# Product expansion of $S(k)$ over its poles

**Premises and conventions.** A particle of mass $m$ and energy $E=\hbar^2k^2/2m$ is scattered in the s wave by a real central potential $V(r)$. With $U=\frac{2m}{\hbar^2}\,V$ the reduced radial function obeys

$$-u''+U(r)\,u=k^2u,\qquad u(0)=0 .$$

Primes denote $d/dr$. The potential vanishes beyond $r=a$ and has the form

$$U(r)=U_0(r)+\lambda\,\delta(r-a),$$

where $U_0$ is twice continuously differentiable on $[0,a]$ and zero outside. At $r=a$ the function $u$ is continuous and $u'$ jumps by $\lambda u(a)$. Two kinds of edge are admitted, each with an index $p$ and a nonzero constant $C$:

- **shell:** $\lambda\neq0$; then $p=1$ and $C=\lambda$;
- **step:** $\lambda=0$ and $U_0(a)\ne0$; then $p=2$ and $C=U_0(a)$.

For $r>a$, the S-matrix element and the phase shift $\eta$ are defined by $u\propto e^{-ikr}-S(k)\,e^{ikr}$ and $S=e^{2i\eta}$. Complex wave numbers are written $k=\alpha-i\beta$, so $\beta>0$ in the lower half-plane. Order symbols refer to moduli, for $|k|\to\infty$ or index $n\to\infty$, and hold uniformly for $0\le r\le a$.

## Problem 1. The Jost function

Let $\varphi(k,r)$ be the solution with $\varphi(k,0)=0$ and $\varphi'(k,0)=1$. Put

$$\chi=e^{ikr}\varphi,\qquad A=e^{ikr}(\varphi'-ik\varphi).$$

Show that $A$ takes a constant value $F(k)$ for $r>a$, and express $S$ through this Jost function.

**Solution.** Differentiate and use $\varphi''+k^2\varphi=U\varphi$:

$$A'=U\chi,\qquad \chi'=A+2ik\chi. \tag{1}$$

So $A$ is constant where $U=0$. Since $A=1$ at the origin,

$$F(k)=1+\int_0^aU_0\,\chi\,dr+\lambda\,\chi(a). \tag{2}$$

The equation and the initial values are unchanged by $k\to-k$, so $\varphi$ is even in $k$. For $r>a$ this gives $\varphi'\mp ik\varphi=F(\pm k)\,e^{\mp ikr}$. Subtract the two relations:

$$\varphi=\frac{i}{2k}\left[F(k)\,e^{-ikr}-F(-k)\,e^{ikr}\right]. \tag{3}$$

Because $U$ is real, $\varphi(k^*,r)=\varphi(k,r)^*$. Hence

$$S(k)=\frac{F(-k)}{F(k)},\qquad F(-k^*)=F(k)^*. \tag{4}$$

For real $k$ it follows that $|S|=1$, and we may take $\eta=-\arg F$.

## Problem 2. Analyticity and growth

Show that $F$ is entire, of order at most 1, and that it tends to 1 in the upper half-plane.

**Solution.** For $r\le a$, variation of constants gives

$$\varphi(k,r)=\frac{\sin kr}{k}+\int_0^r\frac{\sin k(r-s)}{k}\,U_0(s)\,\varphi(k,s)\,ds .$$

Put $\ell=\min(a,1/|k|)$ and $Q=\int_0^a|U_0|\,dr$. For $0\le s\le a$ we have $|\sin(ks)/k|\le\ell\,e^{|\beta|s}$. Iterate the integral equation. In the term with $j$ factors $U_0$ the exponentials combine to $e^{|\beta|r}$, and the ordered integrations give at most $Q^j/j!$. That term is therefore bounded by

$$\ell\,e^{|\beta|r}\,\frac{(\ell Q)^j}{j!}.$$

Each term is entire in $k$, and the series converges uniformly on bounded sets. So $\varphi$ is entire, and by (2) so is $F$. The terms with $j\ge1$ add up to $O(e^{|\beta|r}/k^2)$.

In the upper half-plane $|e^{ikr}|\,e^{|\beta|r}=1$. Then $\chi=O(1/k)$, and

$$F(k)=1+O(1/k),\qquad \operatorname{Im}k\ge0. \tag{5}$$

In the lower half-plane put $\Lambda=|e^{2ika}|\ge1$. Then

$$\chi=\frac{e^{2ikr}-1}{2ik}+O(\Lambda/k^2),\qquad \operatorname{Im}k\le0. \tag{6}$$

With (2), both cases give $|F(k)|\le\text{const}\cdot e^{2a|k|}$. The order is at most 1.

## Problem 3. Zeros of $F$, poles of $S$

Show that the nonzero zeros of $F$ are the poles of $S$. Locate them, and treat $k=0$ separately.

**Solution.** Suppose $F(k)=F(-k)=0$ with $k\ne0$. By (3), $\varphi$ vanishes for $r>a$. It then vanishes everywhere by uniqueness, which contradicts $\varphi'(k,0)=1$. So numerator and denominator in (4) have no common zero away from the origin. Each zero $k_j\neq0$ of $F$ is a pole of $S$ of the same order.

By (4), the mirror image $-k_j^*$ is a zero too. For real $k_j\ne0$ the mirror image is $-k_j$, which has just been excluded. So there is no real zero other than possibly $k=0$.

If $\operatorname{Im}k_j>0$, (3) gives $\varphi\propto e^{ik_jr}$ outside, which is square integrable. Then $k_j^2$ is an eigenvalue of a self-adjoint operator and is real. Three classes remain:

- bound states, $k_j=i\kappa$ with $\kappa>0$, so that $\beta_j=-\kappa$;
- virtual states, $k_j=-i\beta_j$ with $\beta_j>0$;
- resonance pairs, $k_n=\alpha_n-i\beta_n$ and $-k_n^*$, with $\alpha_n>0$ and $\beta_n>0$.

From here on $j$ runs over all nonzero zeros, with multiplicity, and $n$ runs over the pairs.

At the origin use $F=e^{ika}[\varphi'(k,a^+)-ik\varphi(k,a)]$. If $F(0)=0$, then $\varphi'(0,a^+)=0$, and uniqueness requires $\varphi(0,a)\neq0$. Since $\varphi'$ is even in $k$, we get $dF/dk=-i\varphi(0,a)\ne0$ at $k=0$. A zero at the origin is therefore simple. Put $\nu=1$ if it is present (a zero-energy resonance) and $\nu=0$ otherwise. Then $S(0)=(-1)^\nu$.

## Problem 4. The edge controls the lower half-plane

Show that for $\operatorname{Im}k\le0$

$$F(k)=1+O(1/k)+\frac{C\,e^{2ika}}{(2ik)^p}\,\bigl[1+O(1/k)\bigr]. \tag{7}$$

**Solution.** By (1), $\chi=(\chi'-A)/2ik$. For a continuously differentiable function $f$ and $r\le a$, integration by parts gives

$$\int_0^rf\chi\,ds=\frac1{2ik}\left[f(r)\chi(r)-\int_0^r(f'\chi+fA)\,ds\right]. \tag{8}$$

From (6), $\chi=O(\Lambda/k)$, and then (1) gives $A=1+O(\Lambda/k)$. So the right side of (8) is of the size

$$\rho=O(1/k)+O(\Lambda/k^2).$$

*Shell.* Take $f=U_0$. The integral in (2) is of size $\rho$, and (6) gives

$$F=1+\frac{\lambda\,e^{2ika}}{2ik}+O(1/k)+O(\Lambda/k^2).$$

This is (7) with $p=1$.

*Step.* One more order is needed. The choice $f=U_0$ shows that $A-1$ is of size $\rho$ inside the potential. The choice $f=U_0'$ shows that $\int_0^aU_0'\chi\,ds$ is of size $\rho$. Put both estimates back into (8) with $f=U_0$ and $r=a$. The integral in the bracket is $O(1)+O(\Lambda/k^2)$, so

$$F=1+\frac{U_0(a)\,\chi(a)}{2ik}+O(1/k)+O(\Lambda/k^3).$$

Inserting (6) gives (7) with $p=2$.

## Problem 5. The distant poles

Find the positions of the poles for large $|k|$, for both kinds of edge.

**Solution.** By (5), the distant zeros lie in the lower half-plane. There (7) turns $F=0$ into

$$e^{2ika}=-\frac{(2ik)^p}{C}\,\bigl[1+O(1/k)\bigr].$$

The modulus of this equation is $e^{2\beta a}=(2|k|)^p\,[1+O(1/k)]/|C|$. Thus

$$\begin{aligned}\text{step:}\quad&\operatorname{Im}k_n=-\frac1a\ln\frac{2|k_n|}{\sqrt{|U_0(a)|}}+o(1),\\ \text{shell:}\quad&\operatorname{Im}k_n=-\frac1{2a}\ln\frac{2|k_n|}{|\lambda|}+o(1).\end{aligned} \tag{9}$$

In both cases $\beta/|k|\to0$. So the imaginary axis carries finitely many zeros, and $\arg k\to0$ along the zeros with $\alpha>0$. The phase of the equation then reads $2\alpha a=p\pi/2+\arg(-C)+o(1)$ modulo $2\pi$, or

$$\operatorname{Re}k_n=\frac{(n+\theta)\pi}{a}+o(1). \tag{10}$$

Here $n$ counts the pairs up to a fixed shift. The offset $\theta$ depends on the edge:

| Edge | $C>0$ | $C<0$ |
|---|---|---|
| step | $\theta=0$ | $\theta=1/2$ |
| shell | $\theta=3/4$ | $\theta=1/4$ |

It remains to show that these zeros exist. Let $\tilde k_n$ be the point given by the leading terms of (9) and (10), with $|k_n|$ replaced by $(n+\theta)\pi/a$. By (7), $F(\tilde k_n+\xi)\to1-e^{2i\xi a}$ uniformly for bounded $\xi$. The limit has a simple zero at $\xi=0$. By Rouché's theorem, one simple zero of $F$ lies near $\tilde k_n$ for each large $n$.

So $S$ has infinitely many poles, with asymptotic spacing $\pi/a$. The coefficient of $\ln|k_n|$ in their depth is twice as large for a step as for a shell.

## Problem 6. Factorisation with paired zeros

Show that, with constants $B$ and $c$, of which $c$ is real,

$$F(k)=B\,k^\nu e^{ick}\prod_j\left(1-\frac{k}{k_j}\right), \tag{11}$$

provided that each $k_n$ is taken together with $-k_n^*$.

**Solution.** Hadamard's theorem states that an entire function of order at most 1, with a zero of order $\nu$ at the origin, has the form

$$F(k)=B\,k^\nu e^{bk}\prod_j\left(1-\frac k{k_j}\right)e^{k/k_j}.$$

This product converges absolutely, so its factors may be grouped at will. By (10), $\sum_j1/|k_j|$ diverges, and the exponentials cannot be taken out one at a time in arbitrary order. For a mirror pair, however,

$$\frac1{k_n}-\frac1{k_n^*}=\frac{2i\beta_n}{|k_n|^2}=O\!\left(\frac{\ln n}{n^2}\right)$$

by (9) and (10). The paired sum $\sum_j1/k_j$ converges. Define $ic=b+\sum_j1/k_j$ to obtain (11). A pair contributes the factor

$$\left(1-\frac k{k_n}\right)\left(1+\frac k{k_n^*}\right)=1-\frac{k^2+2i\beta_nk}{|k_n|^2},$$

so the paired product converges absolutely and uniformly on bounded sets.

Now put $k=iy$ with $y$ real. Each pair factor is real. So is the factor $1+y/\beta_j$ of a zero on the axis, and so is $F(iy)$ by (4). Hence $B\,(iy)^\nu e^{-cy}$ is real for all $y$, which requires $c$ to be real.

## Problem 7. The exponent and the product for $S$

Determine $c$, and write $S$ as a product over its poles.

**Solution.** Equations (4) and (11) give

$$S(k)=(-1)^\nu e^{-2ick}\prod_j\frac{k_j+k}{k_j-k}.$$

Compare the growth of the two sides at $k=iy$ as $y\to+\infty$.

*Left side.* By (5), $F(iy)\to1$. By (7), $F(-iy)\simeq C\,e^{2ya}/(2y)^p$. Since $C\neq0$,

$$\frac{\ln|S(iy)|}{y}\to2a .$$

*Right side.* The exponential contributes $2c$ to this limit. The finitely many factors from the imaginary axis tend to modulus 1 and contribute nothing. A pair gives the factor

$$P_n=\frac{\alpha_n^2+(\beta_n-y)^2}{\alpha_n^2+(\beta_n+y)^2}.$$

From $\ln(1+s)\le s$ for $s\ge0$,

$$0\le-\frac{\ln P_n}{y}\le\frac{4\beta_n}{\alpha_n^2+(\beta_n-y)^2}\le\frac{4\beta_n}{\alpha_n^2}.$$

The middle bound tends to zero for each $n$. The last bound is independent of $y$ and is summable by (9) and (10). By dominated convergence the pairs contribute nothing to the limit either. Hence $c=a$, and

$$\boxed{\,S(k)=\pm\,e^{-2ika}\prod_j\frac{k_j+k}{k_j-k}\,} \tag{12}$$

with the poles paired as $k_n,\,-k_n^*$. The lower sign holds if $F(0)=0$, the upper sign otherwise.

The length in the exponent was fixed by $C\ne0$. It is the radius of the edge, and it cannot be replaced by a larger radius beyond which $U$ also vanishes. This radius, the poles and the sign determine $S$ for all $k$.

## Problem 8. Phase shift and scattering length

Write $d\eta/dk$ and $\eta$ for real $k$ as sums over poles. For $\nu=0$, do the same for the scattering length $a_s$, defined as $-d\eta/dk$ at $k=0$.

**Solution.** The product converges uniformly on bounded real intervals, and its logarithmic derivative may be taken term by term:

$$2i\,\frac{d\eta}{dk}=-2ia+\sum_j\left(\frac1{k+k_j}-\frac1{k-k_j}\right).$$

In the first fraction replace $k_j$ by $-k_j^*$. This exchanges the members of each pair and leaves the poles on the axis fixed. The bracket becomes $2i\beta_j/|k-k_j|^2$, so

$$\frac{d\eta}{dk}=-a+\sum_j\frac{\beta_j}{(k-\alpha_j)^2+\beta_j^2}. \tag{13}$$

Bound states give negative terms, and all other poles give positive terms. In the absence of bound states, therefore, $d\eta/dk>-a$.

Integrate from 0 to $k$:

$$\eta(k)=\eta(0)-ka+\sum_{\text{axis}}\arctan\frac k{\beta_j}+\sum_n\left[\arctan\frac{k-\alpha_n}{\beta_n}+\arctan\frac{k+\alpha_n}{\beta_n}\right]. \tag{14}$$

The term of each pair rises from 0 to $\pi$ as $k$ runs from 0 to $\infty$. At $k=0$, (13) gives

$$a_s=a-\sum_{\text{axis}}\frac1{\beta_j}-\sum_n\frac{2\beta_n}{|k_n|^2}. \tag{15}$$

## Problem 9. All poles of an attractive delta shell

Take $U_0=0$ and $\lambda=-g/a$ with $g>1$. Find all poles. Find also $\eta$ and $a_s$ in closed form.

**Solution.** Inside the shell $\varphi=\sin(kr)/k$. With $z=2ika$, (2) gives

$$F=1-g\,\frac{e^z-1}{z}=1-g\,e^{ika}\,\frac{\sin ka}{ka}. \tag{16}$$

Thus $F(0)=1-g$. The upper sign holds in (12) for $g>1$, and the lower sign holds at $g=1$.

The zeros satisfy $z+g=g\,e^z$ with $z\neq0$. Substitute $w=-(z+g)$:

$$w\,e^w=-g\,e^{-g},\qquad k=\frac{i\,(g+w)}{2a}.$$

The solutions $w$ are the values of the branches $W_l$ of the Lambert function, numbered in the standard way. For $g>1$ the argument lies between $-1/e$ and 0, so two branches are real. The branch $W_{-1}=-g$ gives $z=0$ and is discarded. The branch $W_0>-1$ gives a bound state $k=i\kappa$. Setting $z=-2\kappa a$ in (16) relates it to the strength:

$$g=\frac{2\kappa a}{1-e^{-2\kappa a}}. \tag{17}$$

The other branches form complex conjugate couples $W_n$, $W_{-n-1}$, which give the mirror pairs:

$$k_n=\frac{i}{2a}\left[g+W_{-n-1}\!\left(-g\,e^{-g}\right)\right],\qquad n=1,2,\dots \tag{18}$$

There is thus one bound state and no virtual state. For large $n$, (9) and (10) become

$$\alpha_na\simeq\left(n+\tfrac14\right)\pi,\qquad\beta_na\simeq\tfrac12\ln\frac{2\pi(n+\frac14)}{g}. \tag{19}$$

For real $k>0$, (16) gives $\operatorname{Im}F=-g\sin^2(ka)/ka\le0$. Since $F(0)<0$, the continuous phase $\eta=-\arg F$ can be chosen with $\eta(0)=\pi$, and it then stays in $[0,\pi]$. The ratio $-\operatorname{Re}F/\operatorname{Im}F$ is $\cot\eta$, which behaves as $-1/(ka_s)$ for $k\to0$. Hence

$$\cot\eta=\frac{ka}{g\sin^2ka}-\cot ka,\qquad a_s=\frac{g\,a}{g-1}. \tag{20}$$

## Problem 10. The delta-shell model of C₆₀

Model the C₆₀ cage, as seen by an electron, by a fixed attractive delta shell with no potential elsewhere. Take an assumed radius $a$ = 0.35 nm and an assumed binding energy $E_b$ = 2.5 eV for the s level. All results below belong to this model.

(a) Find the strength and the poles.

(b) Rebuild the scattering length from $N$ pairs, and estimate the remainder.

(c) Rebuild the phase shift from the product.

**Solution.** (a) With the electron mass for $m$, $\kappa=\sqrt{2mE_b}/\hbar$ = 8.10 nm⁻¹, so $\kappa a$ = 2.835. Equation (17) gives $g$ = 5.690. The pairs follow from (18), and their asymptotic positions from (19):

| $n$ | $\alpha_na$ from (18) | $\alpha_na$ from (19) | $\beta_na$ from (18) | $\beta_na$ from (19) |
|---|---|---|---|---|
| 1 | 3.570 | 3.927 | 0.254 | 0.161 |
| 2 | 6.842 | 7.069 | 0.492 | 0.455 |
| 10 | 32.138 | 32.201 | 1.216 | 1.213 |
| 50 | 157.850 | 157.865 | 2.008 | 2.008 |

Define the energy and width of a resonance by $\hbar^2k_n^2/2m=E_n-i\Gamma_n/2$. Then

$$E_n=\frac{\hbar^2}{2m}\left(\alpha_n^2-\beta_n^2\right),\qquad\Gamma_n=\frac{2\hbar^2}{m}\,\alpha_n\beta_n .$$

The first pair has $E_1$ = 3.94 eV and $\Gamma_1$ = 1.13 eV. The second has $E_2$ = 14.5 eV and $\Gamma_2$ = 4.19 eV.

(b) With one bound state, (15) reads

$$a_s=a+\frac1\kappa-\sum_{n\ge1}\frac{2\beta_n}{|k_n|^2}.$$

The edge and the bound state alone give $a+1/\kappa$ = 0.4735 nm. For the pairs beyond $N$, insert (19) and put $s=n+\frac14$. The midpoint rule replaces their sum by an integral that starts at $M=N+\frac34$:

$$\sum_{n>N}\frac{2\beta_n}{|k_n|^2}\simeq T_N=\frac a{\pi^2}\int_M^\infty\frac{\ln(2\pi s/g)}{s^2}\,ds=\frac{a}{\pi^2M}\left(1+\ln\frac{2\pi M}{g}\right).$$

The truncated sum therefore converges as $\ln N/N$.

- One pair gives 0.4596 nm, or 0.4260 nm after subtracting $T_1$.
- Ten pairs give 0.4361 nm, or 0.4246 nm after subtracting $T_{10}$.
- Fifty pairs give 0.4281 nm, or 0.4246 nm after subtracting $T_{50}$.

The closed form (20) gives $a_s$ = 0.4246 nm.

(c) For this model the product (12) is

$$S(k)=e^{-2ika}\,\frac{\kappa-ik}{\kappa+ik}\,\prod_{n\ge1}\frac{|k_n|^2-k^2+2i\beta_nk}{|k_n|^2-k^2-2i\beta_nk}.$$

Its phase is (14), with $\eta(0)=\pi$ and the single axis term $-\arctan(k/\kappa)$. A pair with $\alpha_n\gg k$ contributes $2\beta_nk/|k_n|^2$ to leading order. The pairs beyond $N$ therefore add $kT_N$ when $k\ll\alpha_N$. The phase shifts, in radians, are:

| $ka$ | $E$ (eV) | 1 pair | 50 pairs | 50 pairs plus $kT_{50}$ | closed form (20) |
|---|---|---|---|---|---|
| 1 | 0.311 | 1.85 | 1.94 | 1.95 | 1.95 |
| 2 | 1.24 | 0.642 | 0.828 | 0.848 | 0.848 |
| 4 | 4.98 | 0.763 | 1.18 | 1.22 | 1.22 |

Every omitted pair carries a positive phase, so the truncated products lie below the closed form. With the remainder $kT_{50}$ from the distant poles added, the edge factor, the bound state and fifty pairs reproduce the phase shift of the model at all three energies.

Each steep rise of the phase shift, near $\alpha_1a$ = 3.570 and $\alpha_2a$ = 6.842, comes from one pair of poles. The plot compares the closed form (20) at $g$ = 5.690 with the sum (14) cut off after one, two and ten pairs, without the remainder. One pair gives the first rise but misses the second, two pairs give both, and the further pairs add a smooth background that lifts the curve toward the closed form from below.

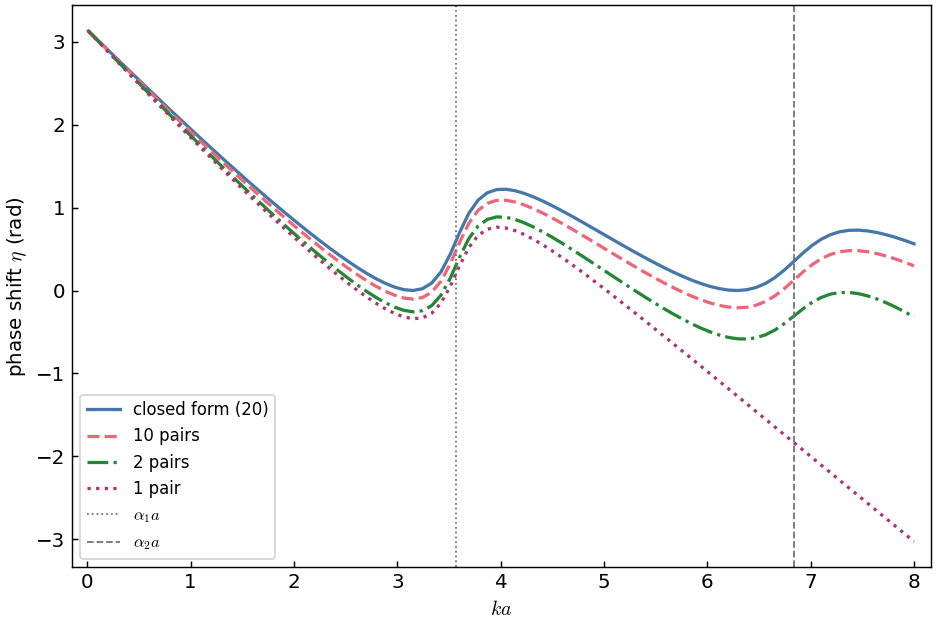

